Effective mass and immobile charge from the degenerate ballistic current limit

STATEMENT

Take one parabolic, spin-degenerate subband of isotropic effective mass m at zero temperature. Transmission from source to drain is full, and no carriers are injected from the drain. At mobile sheet density n at the top of the barrier, the saturated current per width is

J = B n^(3/2) / m, with B = 8qħ / (3√π).

Here q > 0 is the elementary charge and J is the magnitude of the current per width.

Let the total electron density at the barrier top be N = n + nₜ, where the immobile density nₜ carries no current and is the same in all readings. Two readings (N₁, J₁) and (N₂, J₂) with N₂ > N₁ and J₂ > J₁ > 0 then determine both unknowns:

r = (J₁/J₂)^(2/3)
n₂ = (N₂ − N₁)/(1 − r)
nₜ = N₂ − n₂
m = B n₂^(3/2) / J₂

PROBLEM

A zero-temperature ballistic calculation treats a model InWO channel 10 nm long at a drain bias V = 0.6 V. The model has the single subband and the constant nₜ described above. The following values are made for this exercise. N is set without error; J is rounded, with an error of at most u = 5 µA/µm.

Reading 1: N = 1.2 × 10¹³ cm⁻², J = 4010 µA/µm
Reading 2: N = 2.2 × 10¹³ cm⁻², J = 11350 µA/µm
Reading 3: N = 1.7 × 10¹³ cm⁻², J = 7370 µA/µm

Infer m and nₜ from readings 1 and 2, find their error bounds, and test the result on reading 3.

PROOF OF THE CURRENT LAW

Let x point from source to drain. With full transmission and no drain injection, the occupied states at the barrier top are those with kₓ > 0 inside a circle of radius K. Spin gives a factor 2, so the density is

n = [2/(2π)²] ∫₀ᴷ k dk ∫ dθ = K²/(4π),

where θ runs from −π/2 to π/2. Hence K = 2√(πn). The velocity along x is ħk cos θ/m, and the current per width is

J = q [2/(2π)²] (ħ/m) ∫₀ᴷ k² dk ∫ cos θ dθ = qħK³/(3π²m).

Inserting K gives J = 8qħn^(3/2)/(3m√π), as stated. The channel length does not enter this expression at fixed n.

The source Fermi level lies above the subband edge at the barrier top by

E = ħ²K²/(2m) = 2πħ²n/m.

The drain Fermi level lies qV below that of the source. Drain injection over the barrier is therefore absent at zero temperature if qV ≥ E.

PROOF OF THE INVERSION

Dividing the current laws of the two readings removes m:

(N₁ − nₜ)/(N₂ − nₜ) = (J₁/J₂)^(2/3) = r.

Thus n₁ = rn₂. Since n₂ − n₁ = N₂ − N₁, it follows that n₂ = (N₂ − N₁)/(1 − r). The current law for reading 2 then gives m.

HOW ERRORS CARRY THROUGH

Write e₁ = dJ₁/J₁, e₂ = dJ₂/J₂ and D = N₂ − N₁. Differentiating r gives dr = (2/3)r(e₁ − e₂). At fixed N₁ and N₂, dn₂/n₂ = dr/(1 − r), so to first order

dm/m = (3/2)dn₂/n₂ − e₂ = (re₁ − e₂)/(1 − r)
dnₜ = −dn₂ = −2rD(e₁ − e₂) / [3(1 − r)²].

Each current error has magnitude at most u. The largest first-order errors occur when the two current errors have opposite signs:

|dm|/m ≤ (ru/J₁ + u/J₂)/(1 − r)
|dnₜ| ≤ 2rD(u/J₁ + u/J₂) / [3(1 − r)²].

Raising J₁ and lowering J₂ raises m and lowers nₜ.

If the densities also had errors, these would add

dm/m = (3/2)(dN₂ − dN₁)/D
dnₜ = (dN₁ − r dN₂)/(1 − r).

An offset common to both densities therefore shifts nₜ by that offset and leaves m unchanged. A common small relative error ε changes m by the relative amount 3ε/2.

SOLUTION

The currents give r = 0.4998 and n₂ = 1.999 × 10¹³ cm⁻². Hence, with mₑ the free-electron mass,

m = (0.2198 ± 0.0005) mₑ
nₜ = 2.01 × 10¹² cm⁻², with error bound 2.2 × 10¹⁰ cm⁻².

The bounds are the first-order ones derived above.

For reading 3 the inferred mobile density is 1.50 × 10¹³ cm⁻². The current law predicts 7370 µA/µm, which agrees with the listed current within u.

The plot below shows N against (J/J₂)^(2/3), with the current law drawn for the inferred values m = 0.2198 mₑ and nₜ = 2.01 × 10¹² cm⁻². In these variables the law is a straight line, which readings 1 and 2 fix and whose intercept at zero current is nₜ. Reading 3, which was not used to find the line, falls on it.

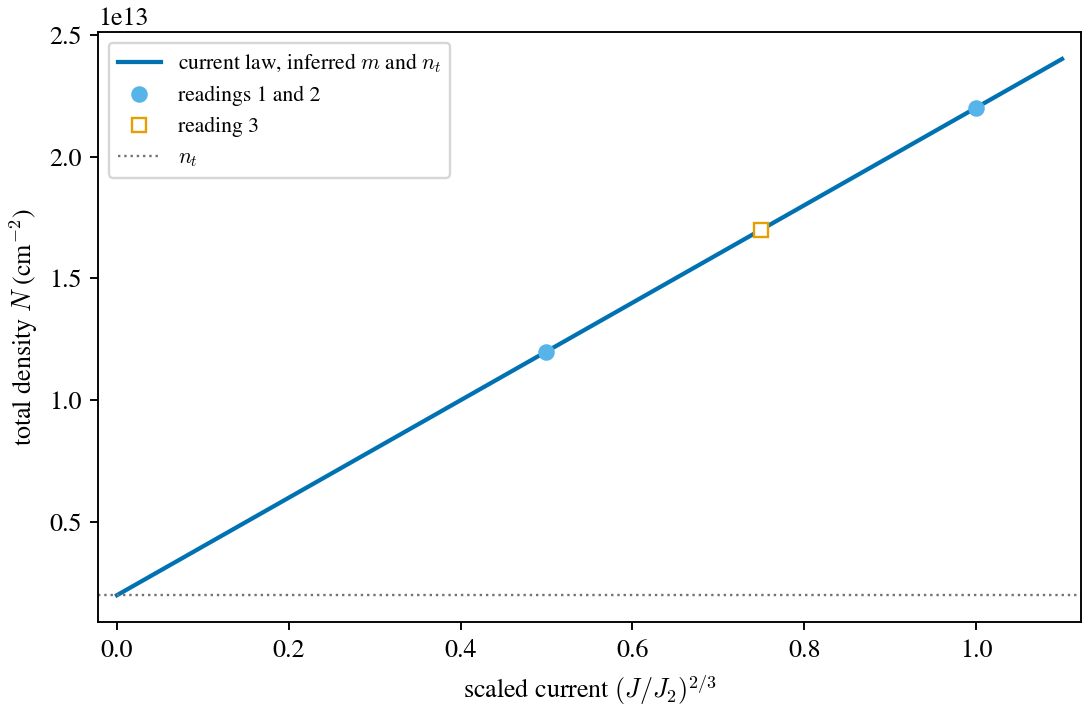

The premise of no drain injection can also be tested. E grows with n, so reading 2 is the most demanding of the three. There E = 0.436 eV, which is smaller than qV = 0.60 eV. The inferred parameters are consistent with saturation in all three readings.